Dear colleague,

Your copper film on silicon is cycled between $T_1$ = 25 °C and $T_2$ = 200 °C while you record the curvature. How does the work dissipated per cycle respond if you change the peak temperature, yield stress, texture, starting stress or thickness, one at a time?

**The model**

Take a continuous, adherent film of thickness $h_f$ and biaxial modulus $M$ on an elastic Si(001) wafer with corresponding values $h_s$ and $M_s$. Let $h_f\ll h_s$ and $Mh_f\ll M_sh_s$, so that the wafer imposes the in-plane strain. The temperature is uniform, and away from the edges the film stress $\sigma$ is uniform and equibiaxial, with tension positive. The film is elastic–perfectly plastic: it flows at $\sigma=\pm Y$, without hardening or creep. I take $Y$, the moduli and the expansion coefficients as independent of temperature. With $\Delta\alpha=\alpha_{\rm Cu}-\alpha_{\rm Si}>0$ and the in-plane plastic strain $\varepsilon_p$,

$$d\sigma=-M(\Delta\alpha\,dT+d\varepsilon_p).$$

For small deflections, Stoney's relation gives the curvature $\kappa=6\sigma h_f/(M_sh_s^2)$, positive when the film side is concave.

**Shakedown and loop work**

An elastic excursion through $\Delta T=T_2-T_1$ changes the stress by $S=M\Delta\alpha\,\Delta T$ in magnitude. Heating from a starting stress $\sigma_0$ between $-Y$ and $Y$ therefore ends at $\max(\sigma_0-S,-Y)$. If $S\le2Y$, cooling brings the stress to $\max(\sigma_0,S-Y)\le Y$ without flow, and later cycles retrace this elastic line. The film thus shakes down when

$$\Delta T\le\Delta T_s=\frac{2Y}{M\Delta\alpha}.$$

If $S>2Y$, heating ends at $-Y$ whatever $\sigma_0$ was. Each later half cycle spends $\Delta T_s$ crossing elastically to the opposite yield stress, then flows through a plastic strain of magnitude $\Delta\alpha(\Delta T-\Delta T_s)$. Both in-plane directions do work, so $dW=2\sigma\,d\varepsilon_p$, and the two half cycles dissipate per unit volume

$$W=4Y\left(\Delta\alpha\,\Delta T-\frac{2Y}{M}\right)=4Y\Delta\alpha\,(\Delta T-\Delta T_s).$$

In either regime the steady curvature swing is $\Delta\kappa=6h_f\min(S,2Y)/(M_sh_s^2)$. Beyond the limit, your $\kappa$–$T$ trace is a parallelogram of area $A=\Delta\kappa\,(\Delta T-\Delta T_s)$, from which you can read

$$W=\frac{\Delta\alpha\,M_sh_s^2}{3h_f}\,A.$$

**The reference case**

Minimising the cubic elastic energy density over the normal strain, at in-plane elastic strain $\varepsilon$, leaves $M\varepsilon^2$, with

$$M_{111}=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}},\qquad M_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}$$

for the two film normals. Compiled values for Cu (Blaschke) are $C_{11}$ = 168.3, $C_{12}$ = 121.2 and $C_{44}$ = 75.7 GPa, giving $M_{111}$ = 261 GPa and $M_{001}$ = 115 GPa. Those for Si (Oses 2018), $C_{11}$ = 165.64 and $C_{12}$ = 63.94 GPa, give $M_s$ = 180 GPa. The compiled expansion coefficients (Kaye and Laby Online) are 16.5 ppm/K for Cu and 2.6 ppm/K for Si.

Let $h_f$ = 1000 nm and $h_s$ = 0.725 mm. I assume a (111) texture, $\sigma_0=0$ and $Y$ = 200 MPa, so the results belong to this model film. Then $S$ = 636 MPa exceeds $2Y$, and the loop has area 1.65 K/m, corresponding to $W$ = 722 kJ/m³.

**Predictions by reasoning**

1. *Peak temperature.* The elastic interval stays fixed, so each added kelvin goes into flow and adds $4Y\Delta\alpha$ = 11.1 kJ/m³. The fractional rise of $W$ exceeds that of $\Delta T$ by the factor $\Delta T/(\Delta T-\Delta T_s)$ = 2.70. A peak at or below 135 °C closes the loop.

2. *Yield stress.* A stronger film has a taller but narrower loop. Written as $W=(8Y/M)(S/2-Y)$, the work is a parabola in $Y$, with its maximum at $S/4$ = 159 MPa and a zero at $S/2$ = 318 MPa. Our reference lies above the maximum in $Y$, so strengthening lowers $W$. Softening first raises it, but below 118 MPa, the mirror image of the reference, $W$ falls below its reference value.

3. *Texture.* Changing to (001) at fixed $Y$ lowers $M$, lengthens the elastic interval and reduces $W$. The interval grows by $M_{111}/M_{001}$ = 2.27 and now exceeds $\Delta T$, so the loop closes.

4. *Starting stress.* Initial tension postpones first yield, which occurs at $T_1+(Y+\sigma_0)/(M\Delta\alpha)$. An assumed $\sigma_0$ = 100 MPa moves it from 80 to 108 °C. The first heating still ends at $-Y$, so the steady loop is unchanged.

5. *Thickness.* At fixed $Y$, the stress law does not contain $h_f$. Doubling $h_f$ doubles $\Delta\kappa$ and $A$ and leaves $W$ unchanged.

**Predictions by calculation**

The table gives the steady cycle for each change, with the altered yield stresses again assumed.

| Change | $\Delta T_s$ (K) | $\Delta\kappa$ (1/m) | $W$ (kJ/m³) | $W/W_{\rm ref}$ |
|---|---|---|---|---|
| Reference | 110 | 0.0253 | 722 | 1 |
| $T_2$ = 250 °C | 110 | 0.0253 | 1278 | 1.77 |
| $T_2$ = 125 °C | 110 | 0.0230 | 0 | 0 |
| $Y$ = 250 MPa | 138 | 0.0317 | 520 | 0.72 |
| $Y$ = 150 MPa | 83 | 0.0190 | 771 | 1.07 |
| $Y$ = 100 MPa | 55 | 0.0127 | 667 | 0.92 |
| (001) texture | 250 | 0.0177 | 0 | 0 |
| $\sigma_0$ = 100 MPa | 110 | 0.0253 | 722 | 1 |
| $h_f$ doubled | 110 | 0.0507 | 722 | 1 |

A smaller loop area can therefore mean either a stronger or a softer film. You can separate the two by the height of the open loop, since $\Delta\kappa$ is proportional to $Y$.

Each curve of $W$ against $Y$ is an arch that peaks at $S/4$ and ends in shakedown at $S/2$, so a softer and a stronger film on opposite sides of the peak can dissipate the same work. With $T_1$ fixed at 25 °C, raising $T_2$ from 200 to 250 °C lifts the (111) arch and moves its end from 318 to 409 MPa. For (001) at $T_2$ = 200 °C the arch ends already at 140 MPa, below the reference $Y$ = 200 MPa, which is why that texture closes your loop.

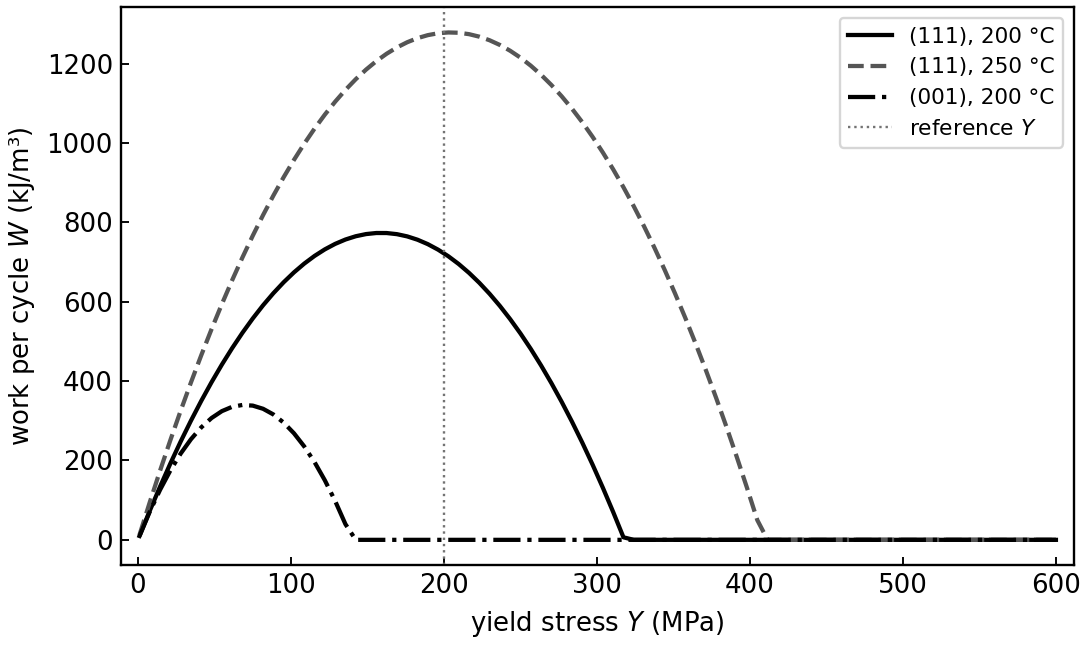

